# The electrified disc and the spreading resistance of a circular contact

I work in SI units and cylindrical coordinates $(r,z)$, with a disc of radius $a$ and zero thickness lying in the plane $z=0$ and centred on the axis. $J_0$ is the Bessel function of the first kind and order zero, and $\Theta$ is the unit step function. Complex square roots and logarithms take their principal values. An integral over the wavenumber $k$ written on the plane $z=0$ means the limit $z\to0^+$ of the same integral with a factor $e^{-kz}$ inserted.

## Problem 1. The pair of integral equations

The disc is a conductor in vacuum, held at potential $V$ relative to infinity. Represent the potential by one unknown function $A(k)$ and find the equations for that function.

**Solution.** I seek a potential $\phi$ that is continuous everywhere, harmonic off the disc, equal to $V$ on it and zero at infinity. Bessel's equation gives

$$\left(\partial_r^2+\frac1r\,\partial_r\right)J_0(kr)=-k^2J_0(kr),$$

so $J_0(kr)e^{-k|z|}$ is harmonic on either side of the plane for each $k>0$. The geometry is symmetric under rotation about the axis and under $z\to-z$, and I therefore try

$$\phi(r,z)=\int_0^\infty A(k)\,J_0(kr)\,e^{-k|z|}\,dk. \tag{1}$$

Let $\sigma$ be the charge per unit area of the plane, counting both faces of the disc together. The normal field is odd in $z$, so Gauss's law gives

$$\sigma(r)=-2\varepsilon_0\,\partial_z\phi\big|_{z=0^+}=2\varepsilon_0\int_0^\infty kA(k)\,J_0(kr)\,dk. \tag{2}$$

On the disc I know the potential, and outside it I know that the plane carries no charge. These two conditions are the dual integral equations

$$\int_0^\infty A(k)\,J_0(kr)\,dk=V\qquad(r<a), \tag{3}$$

$$\int_0^\infty kA(k)\,J_0(kr)\,dk=0\qquad(r>a). \tag{4}$$

## Problem 2. Two discontinuous integrals

Find the Laplace transform of $J_0(kr)$ with respect to $k$, and deduce its cosine and sine transforms.

**Solution.** I insert the representation $J_0(kr)=\pi^{-1}\int_0^\pi e^{ikr\cos\theta}\,d\theta$ and integrate over $k$ first. For real $p>0$ the imaginary part cancels between $\theta$ and $\pi-\theta$, leaving

$$\int_0^\infty e^{-pk}J_0(kr)\,dk=\frac1\pi\int_0^\pi\frac{p\,d\theta}{p^2+r^2\cos^2\theta}=\frac{1}{\sqrt{r^2+p^2}}. \tag{5}$$

Now I put $p=z-it$ with $z>0$ and $t$ real. The quantity

$$r^2+p^2=r^2+z^2-t^2-2izt$$

has a nonzero imaginary part for $t\ne0$ and is positive for $t=0$, so it avoids the branch cut. The first and last members of (5) are thus analytic for $\operatorname{Re}p>0$, and the identity theorem extends their equality to that half-plane.

I take $t>0$ and let $z\to0^+$. For $r>t$ the root tends to $\sqrt{r^2-t^2}$. For $r<t$ its argument approaches the negative real axis from below, so the root tends to $-i\sqrt{t^2-r^2}$. Since $e^{-pk}=e^{-kz}(\cos kt+i\sin kt)$, the real and imaginary parts of (5) become, for $r\ne t$,

$$\int_0^\infty\cos kt\;J_0(kr)\,dk=\frac{\Theta(r-t)}{\sqrt{r^2-t^2}}, \tag{6}$$

$$\int_0^\infty\sin kt\;J_0(kr)\,dk=\frac{\Theta(t-r)}{\sqrt{t^2-r^2}}. \tag{7}$$

## Problem 3. Reduction to Abel's equation

Choose a form of $A$ that satisfies (4) identically, and then solve (3).

**Solution.** By (7), a sine with $t\le a$ contributes nothing at $r>a$, so I want $kA$ to be a superposition of such sines. I take

$$A(k)=\int_0^a g(t)\cos kt\,dt,$$

with $g$ continuously differentiable. Integration by parts gives

$$kA(k)=g(a)\sin ka-\int_0^a g'(t)\sin kt\,dt.$$

The factor $e^{-kz}$ lets me exchange the integrals over $k$ and $t$. The bound $|r^2+p^2|\ge|r^2-t^2|$ then lets me take $z\to0^+$ under the $t$ integral by dominated convergence. Both terms of $kA$ give zero in (4), whatever $g$ is.

In (3), the step function of (6) cuts the $t$ integral off at $r$, and I obtain Abel's equation

$$\int_0^r\frac{g(t)\,dt}{\sqrt{r^2-t^2}}=V\qquad(0<r<a).$$

To invert it I multiply by $r/\sqrt{s^2-r^2}$, with $s<a$, and integrate over $r$ from $0$ to $s$. The right side becomes $Vs$. On the left I exchange the order of integration and meet

$$\int_t^s\frac{r\,dr}{\sqrt{(s^2-r^2)(r^2-t^2)}}=\frac\pi2,$$

which follows from the substitution $r^2=t^2+(s^2-t^2)\sin^2\theta$, under which the integrand becomes $d\theta$. Hence $\frac\pi2\int_0^s g\,dt=Vs$, and differentiation gives the constant $g=(2/\pi)V$. The solution of the pair is

$$\boxed{A(k)=\frac{2}{\pi}\,\frac{V\sin ka}{k}.} \tag{8}$$

## Problem 4. The potential in closed form

Evaluate (1) with this $A$, verify the boundary conditions and show that the solution is unique.

**Solution.** For $z>0$, the constant $g$ and (5) give

$$\phi=\frac{2}{\pi}V\operatorname{Re}\int_0^a\frac{dt}{\sqrt{r^2+(z-it)^2}}=\frac{2}{\pi}V\operatorname{Re}\Big[i\ln w(t)\Big]_0^a,$$

where $w(t)=z-it+\sqrt{r^2+(z-it)^2}$. The real part of $w$ is positive, so the logarithm is continuous along the path. Because $w(0)$ is real, $\phi=-(2/\pi)V\arg w(a)$.

I introduce oblate spheroidal coordinates for the half-space,

$$r=a\sqrt{(1+\xi^2)(1-\eta^2)},\qquad z=a\xi\eta,\qquad \xi\ge0,\quad 0\le\eta\le1.$$

The disc is $\xi=0$, the rest of the plane is $\eta=0$, and the axis is $\eta=1$. Expanding the squares shows that $r^2+(z-ia)^2=a^2(\xi-i\eta)^2$, whence $w(a)=a(1+\eta)(\xi-i)$ and

$$\phi=\frac{2}{\pi}V\operatorname{arccot}\xi=V\left(1-\frac2\pi\arctan\xi\right). \tag{9}$$

The equipotentials are spheroids with equatorial semi-axis $a\sqrt{1+\xi^2}$ and polar semi-axis $a\xi$. Differentiating (1) and using the imaginary part of (5), I also find

$$-\partial_z\phi=\frac{2}{\pi}\operatorname{Im}\frac{V}{a(\xi-i\eta)}=\frac{2}{\pi a}\,\frac{V\eta}{\xi^2+\eta^2}. \tag{10}$$

Equation (9) is continuous up to the rim and equals $V$ on the disc. Equation (10) vanishes on the plane outside the disc, so by the reflection principle the even continuation of $\phi$ is harmonic there. The distance $L$ from the centre obeys $L^2=a^2(1+\xi^2-\eta^2)$, and therefore

$$\phi\sim\frac{2}{\pi}\,\frac{aV}{L}\qquad(L\to\infty). \tag{11}$$

The difference of two solutions would be continuous, harmonic off the disc, and zero both on the disc and at infinity. By the maximum principle it vanishes, so (9) is the unique solution.

## Problem 5. Charge and capacitance

Find the charge density, the total charge $Q$ and the capacitance. Find also the radius that encloses half of the charge.

**Solution.** On the disc $\xi=0$ and $a\eta=\sqrt{a^2-r^2}$, so (2) and (10) give

$$\sigma(r)=\frac{4\varepsilon_0V}{\pi\sqrt{a^2-r^2}}.$$

The singularity at the rim is integrable, and the charge within radius $r$ is

$$q(r)=\int_0^r\sigma(r')\,2\pi r'\,dr'=8\varepsilon_0aV\left(1-\sqrt{1-\frac{r^2}{a^2}}\right).$$

At $r=a$ this is $Q=8\varepsilon_0aV$. With $C=Q/V$ I have

$$\boxed{\sigma(r)=\frac{Q}{2\pi a\sqrt{a^2-r^2}},\qquad C=8\varepsilon_0a.} \tag{12}$$

Each face carries half of this density. Equating the far field (11) to the Coulomb potential $Q/(4\pi\varepsilon_0L)$ gives the same $Q$. Setting $q=Q/2$ gives $r=\sqrt3\,a/2$, so half of the charge sits in an outer ring of width $(1-\sqrt3/2)\,a$.

## Problem 6. From capacitance to resistance

The disc is now a contact on a conducting half-space $z>0$ of uniform resistivity $\rho$. Find the resistance between the contact and a return electrode at infinity.

**Solution.** My premises are a steady current, the local isotropic Ohm's law $\mathbf j=-\nabla\phi/\rho$, and an equipotential contact with no voltage drop across the interface. The surface outside the contact is insulating.

Charge conservation, $\nabla\cdot\mathbf j=0$, makes $\phi$ harmonic. The contact imposes $\phi=V$ for $r<a$, and the insulating surface imposes $\partial_z\phi=0$ for $r>a$. These are conditions (3) and (4) again, so the potential is (9). The current density entering the conductor is

$$j_z(r,0)=\frac{2}{\pi}\,\frac{V}{\rho\sqrt{a^2-r^2}}=\frac{\sigma(r)}{2\varepsilon_0\rho}.$$

The factor of two in the last denominator arises because $\sigma$ counts two faces while the current leaves through one. Integration over the contact gives $I=Q/(2\varepsilon_0\rho)=4aV/\rho$, and the spreading resistance is

$$\boxed{R_s=\frac VI=\frac{\rho}{4a}.} \tag{13}$$

The current density at the centre is $I/(2\pi a^2)$, half of its mean over the contact. Since $j_z$ is proportional to $\sigma$, the outer ring of Problem 5 carries half of the current.

## Problem 7. Depth of the voltage drop, and a wafer of finite thickness

Find the resistance between the contact and the equipotential $\xi$. Use it to bound the resistance $R_h$ of a laterally infinite wafer of thickness $h$ whose whole back face is the return electrode.

**Solution.** The full current $I$ crosses each equipotential. Dividing the drop $V-\phi$ from (9) by $I$, I get

$$R(\xi)=\frac{\rho}{2\pi a}\arctan\xi. \tag{14}$$

On the axis $z=a\xi$, so a fraction $f$ of the voltage is dropped within the depth

$$z_f=a\tan\frac{\pi f}{2}. \tag{15}$$

In particular, half of the resistance lies inside the spheroid that reaches one contact radius below the surface.

For the wafer I use Rayleigh's monotonicity law: in a linear ohmic conductor, lowering the resistivity in any region cannot raise the resistance between two electrodes. Making the region $z>h$ of the half-space a perfect conductor joined to the return electrode produces the wafer, so $R_h\le R_s$. The half-spheroid $\xi=h/a$ lies within the wafer and touches the back face on the axis. Making everything outside it a perfect conductor leaves the resistance $R(h/a)$, so

$$\frac{\rho}{2\pi a}\arctan\frac ha\le R_h\le\frac{\rho}{4a}. \tag{16}$$

With $\arctan(h/a)+\arctan(a/h)=\pi/2$ this becomes

$$0\le1-\frac{R_h}{R_s}\le\frac2\pi\arctan\frac ah. \tag{17}$$

## Problem 8. A circular contact on n-type silicon

A contact of radius 5 µm on n-type silicon at 300 K is held at 10 mV. Treating the silicon as a half-space, find the spreading resistance, the current and its distribution, and the capacitance of the contact. Then bound the resistance for a wafer 500 µm thick.

**Solution.** I model the silicon as a conductor obeying the premises of Problem 6, with the current carried by electron drift. I assume a density $n$ of 10¹⁶ cm$^{-3}$, uniform up to the surface, and I assume a field-independent mobility $\mu$ of 1000 cm$^{2}$/(V s). The numbers that follow belong to this model.

With $e$ the elementary charge, the resistivity $\rho=1/(en\mu)$ is 0.624 Ω cm. Equation (13) gives a spreading resistance of **312 Ω** and a current of 32.0 µA.

The current density at the centre of the contact is 20.4 A/cm$^{2}$, and half of the current enters through an outer ring 0.670 µm wide. By (15), half of the voltage is dropped within an axial depth of 5 µm, and nine tenths of it within 31.6 µm.

For the capacitance I take the contact to be the disc alone, with vacuum in $z<0$. I use the compiled static dielectric constant of silicon, $\varepsilon_r$ = 11.7 (Ioffe Institute). The mirror image of (9) is harmonic in the vacuum and matches the surface potential, so it is the potential there. The normal field vanishes on both sides of the surface for $r>a$, which leaves that surface uncharged.

The vacuum face of the contact carries half of the charge found in Problem 5, namely $4\varepsilon_0aV$. The silicon face sees the same field and carries $\varepsilon_r$ times that free charge. The contact capacitance $C_c$ therefore satisfies

$$C_c=4(1+\varepsilon_r)\,\varepsilon_0a,\qquad R_sC_c=(1+\varepsilon_r)\,\varepsilon_0\rho.$$

The capacitance is 2.25 fF, and the product $R_sC_c$, which is independent of the radius, is 0.702 ps.

For the wafer with its back face grounded, (16) places the resistance between 310 Ω and 312 Ω. By (17), it falls below $\rho/(4a)$ by at most 0.637 % of that value.

The two bounds (16) close in on each other once the wafer is many contact radii thick, as their plot against $h$ shows for $a$ = 5 µm and $\rho$ = 0.624 Ω cm. The lower curve is also the resistance between the contact and the equipotential that reaches depth $h$ in the half-space, so it passes half of $R_s$ at $h=a$ and nine tenths of it at 31.6 µm. For thinner wafers the bounds lie far apart and fix $R_h$ only loosely.

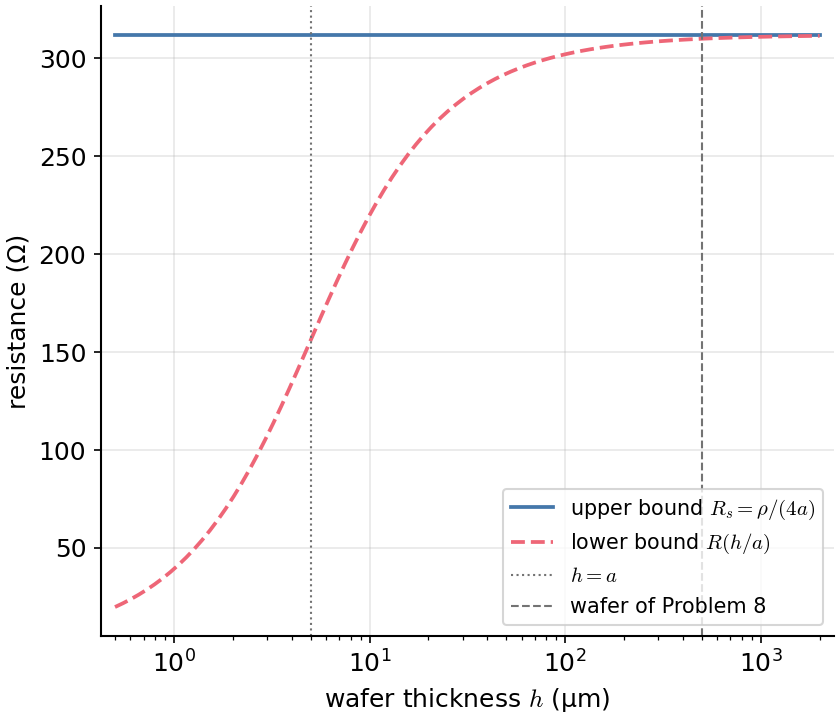

